TEMPERATURE WINDOW FOR SELECTIVE FLASH REMOVAL

Premises and symbols

• Square heat pulse: the surface is at temperature T for a time t. Removal before and after the pulse is set to zero.
• Modified layer: independent units, each leaving at the rate k_m = ν exp(−Em/kT). Nothing returns.
• Bare solid: each surface site loses a unit at the rate k_b = ν exp(−Eb/kT) and then exposes an equal unit beneath.
• ν is the common attempt rate, k the Boltzmann constant. Em and Eb are positive activation energies.
• Specification: at most a fraction r of the modified layer remains (0 < r < 1), and at most q bare layers are lost on average (q > 0).
• Abbreviation: L = ln(1/r), a positive number. ln is the natural logarithm.

PROBLEM 1. What survives the pulse

Find the fraction θ of the modified layer left after the pulse, and state the removal specification as a condition on k_m t.

Solution
The units leave independently, so with s the time since the start of the pulse

dθ/ds = −k_m θ, θ(0) = 1.

T is constant during the pulse, hence k_m is constant and

θ(t) = exp(−k_m t).

The demand θ(t) ≤ r becomes, after taking logarithms,

k_m t ≥ L.

PROBLEM 2. The lower edge

Turn k_m t ≥ L into a condition on T.

Solution
Insert the rate:

νt exp(−Em/kT) ≥ L
Em/kT ≤ ln(νt/L).

Case νt > L: the logarithm is positive, and division gives

T ≥ T_lo = Em / [k ln(νt/L)].

Case νt ≤ L: since exp(−Em/kT) < 1 at every finite T, k_m t stays below L. No temperature meets the specification, and the pulse must be lengthened.

From here on νt > L.

PROBLEM 3. The upper edge

(a) A bare area is exposed during the whole pulse. Find the mean number of layers it loses and the resulting condition on T.
(b) Suppose instead that the bare material is a film one layer thick, of which at most a fraction q < 1 may be lost. Compare the conditions.

Solution
(a) Each loss exposes an equal unit, so the number of sites is constant and the loss is of zeroth order:

dN/ds = k_b, N(t) = k_b t.

The demand N ≤ q reads

νt exp(−Eb/kT) ≤ q
Eb/kT ≥ ln(νt/q).

For νt > q this is

T ≤ T_hi = Eb / [k ln(νt/q)].

For νt ≤ q the demand holds at every T, and there is no upper edge. From here on νt > q.

(b) Nothing replaces a lost unit, so the lost fraction is 1 − exp(−k_b t). The demand is now

k_b t ≤ −ln(1 − q) = q + q²/2 + …

The right side exceeds q. The condition of part (a) therefore suffices for the film as well, and the two conditions agree to first order in small q.

PROBLEM 4. Bare solid under the modified layer

A site covered by the modified layer loses no bare unit until its cover has left. Find the mean bare loss N_u beneath the layer, and decide whether T_hi still protects it.

Solution
At time s the uncovered fraction is 1 − exp(−k_m s). Bare units leave from uncovered sites:

N_u = k_b ∫₀ᵗ [1 − exp(−k_m s)] ds
    = k_b { t − [1 − exp(−k_m t)]/k_m }.

The subtracted term is positive, so N_u < k_b t. Thus T ≤ T_hi suffices beneath the layer. It is also necessary where a neighbouring bare area is exposed from the start, which is the case treated below.

At the lower edge k_m t = L and exp(−k_m t) = r, so the shielding factor is

N_u/(k_b t) = 1 − (1 − r)/L.

PROBLEM 5. When a window exists

Combine the two edges. Find the smallest ratio Eb/Em that leaves a window, and the shortest pulse that opens one for a given ratio.

Solution
Both specifications hold together for

Em / [k ln(νt/L)] ≤ T ≤ Eb / [k ln(νt/q)].

Such a T exists if and only if the left end does not exceed the right end. Both logarithms are positive, so multiplication preserves the inequality:

Eb/Em ≥ ln(νt/q) / ln(νt/L).

Equality leaves a single temperature. Now split the numerator with G = ln(L/q):

ln(νt/q) = ln(νt/L) + G
Eb/Em ≥ 1 + G/ln(νt/L).

If q < L, then G > 0 and the bare solid needs the higher activation energy. The required ratio falls towards 1 as t grows. If q ≥ L, then G ≤ 0 and Eb = Em already suffices.

Take q < L and write ρ = Eb/Em > 1. Solving for the pulse length:

(ρ − 1) ln(νt/L) ≥ G
t ≥ t_open = (L/ν) (L/q)^{1/(ρ−1)}.

PROBLEM 6. The same window read as a range of times

Fix T instead of t, with q < L and Eb > Em. Which pulse lengths are allowed, and up to which temperature do any exist?

Solution
The conditions k_m t ≥ L and k_b t ≤ q give

L/k_m ≤ t ≤ q/k_b.

The ratio of the longest to the shortest allowed pulse is

(q/L)(k_m/k_b) = (q/L) exp[(Eb − Em)/kT].

The attempt rate has cancelled. The range is not empty when this ratio is at least 1:

T ≤ T_max = (Eb − Em)/(kG).

Above T_max the two rates are too close for any pulse length. At T_max the range shrinks to one value. There T_lo = T_hi, so this value is t_open of Problem 5.

PROBLEM 7. The pulse length with the widest window

For fixed ν, r, q and energies, with q < L and ρ > 1, find the t that maximises W = T_hi − T_lo.

Solution
Let u = ln(νt/L). Then

W = (1/k) [Eb/(u + G) − Em/u]
dW/du = (1/k) [Em/u² − Eb/(u + G)²].

The derivative is positive while (u + G)/u > √ρ, that is for u < G/(√ρ − 1), and negative beyond. The maximum is therefore at

u = G/(√ρ − 1)
t_wide = (L/ν) (L/q)^{1/(√ρ−1)}.

Since √ρ < ρ, t_wide is longer than t_open, and the window is open there. Inserting u + G = √ρ u gives the edges

T_lo = [√(Em Eb) − Em]/(kG)
T_hi = [Eb − √(Em Eb)]/(kG)

and their difference

W_max = (√Eb − √Em)²/(kG).

A shorter pulse narrows the window because T_lo rises faster than T_hi. A longer one narrows it because T_hi falls faster than T_lo.

PROBLEM 8. Millisecond flash of chlorinated silicon

A silicon surface carries a chlorinated layer next to bare silicon. A square flash of 1 ms shall leave at most a fraction r = 0.02 of the chlorinated layer and remove at most q = 0.01 layers of bare silicon.

Model parameters, all assumed: ν = 10¹⁵ s⁻¹ for both processes, Em = 3.0 eV for the chlorinated layer, Eb = 4.5 eV for bare silicon. The results below are those of this model.

(a) Does a window exist, and where is it?
(b) Check flashes at 1300, 1450 and 1650 K.
(c) Which pulse lengths are allowed at 1450 K?
(d) Which pulse length gives the widest window?
(e) What changes for a pulse of 10 ms?

Solution
(a) The two numbers that enter are

νt = 1.00 × 10¹²
L = 3.91.

Both νt > L and νt > q hold. The logarithms are

ln(νt/L) = 26.27
ln(νt/q) = 32.24.

Required ratio: Eb/Em ≥ 1.227.
Model ratio: Eb/Em = 1.500.

The window exists. With Em held fixed, it would close for Eb below 3.68 eV. Its edges are

T_lo = 1325 K
T_hi = 1620 K.

The width is 295 K. Aiming at the midpoint, 1473 K, allows a temperature error of 147 K to either side.

At T_lo the shielding factor of Problem 4 is 0.749: silicon beneath the chlorinated layer loses this fraction of what the neighbouring bare area loses.

(b) The specification is k_m t ≥ 3.91 and k_b t ≤ 0.01.

T = 1300 K: k_m t = 2.34, k_b t = 3.59 × 10⁻⁶. Removal is incomplete; a fraction 0.0961 of the chlorinated layer remains.
T = 1450 K: k_m t = 37.4, k_b t = 2.29 × 10⁻⁴. Both conditions hold.
T = 1650 K: k_m t = 687, k_b t = 0.0180. The chlorinated layer is removed to specification, but too much bare silicon is lost.

The failures lie on the expected sides of the window.

(c) At 1450 K, Problem 6 gives

0.105 ms ≤ t ≤ 43.7 ms.

The flash of 1 ms lies inside this range.

(d) Problem 7 gives t_wide = 1.34 ms and W_max = 295 K. This exceeds the width at 1 ms by 0.030 K.

(e) Both logarithms grow with t, so both edges move down:

T_lo = 1219 K
T_hi = 1512 K.

The edges depend on ν and t through the product νt alone. Raising the assumed ν by the factor 10 at a fixed pulse of 1 ms would therefore give the same two temperatures. An error in the assumed attempt rate shifts the window as an equal relative error in the pulse length does.

The pulse length t is varied in the plot of T_lo and T_hi, with ν = 10¹⁵ s⁻¹, Em = 3.0 eV, Eb = 4.5 eV, r = 0.02 and q = 0.01 held fixed. Both edges fall as the pulse grows longer, while the width of the window between them hardly changes. The three flashes of part (b), all at 1 ms, lie below, inside and above the window.

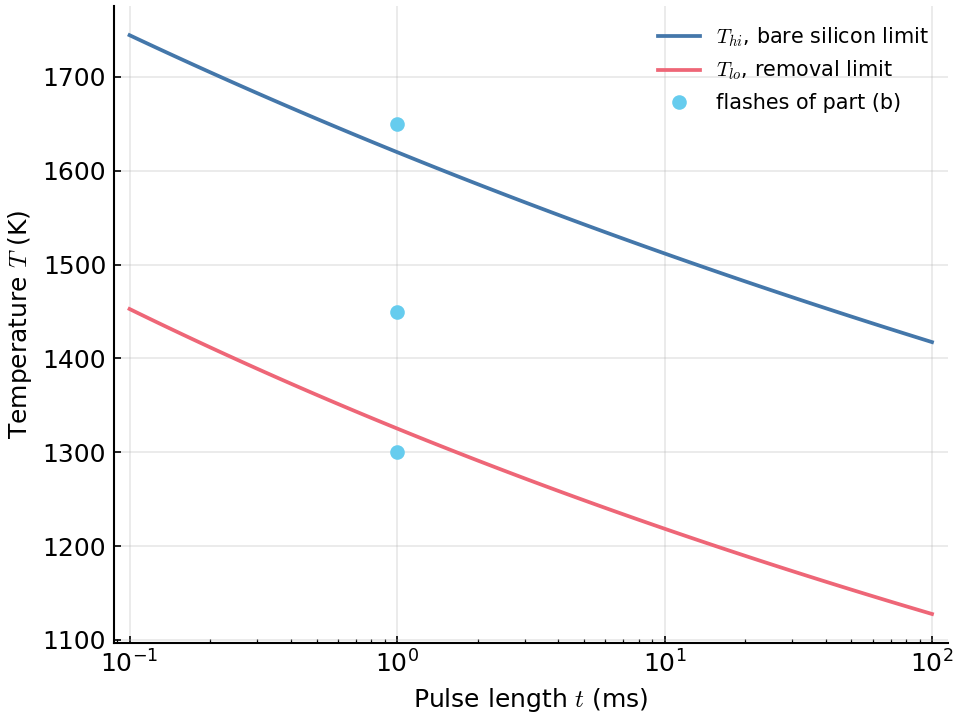

Result

For a square pulse, a common attempt rate, first-order loss of the modified layer and zeroth-order loss of the bare solid, with νt > ln(1/r) and νt > q:

Em / [k ln(νt/ln(1/r))] ≤ T ≤ Eb / [k ln(νt/q)],

which has a solution if and only if

Eb/Em ≥ ln(νt/q) / ln(νt/ln(1/r)).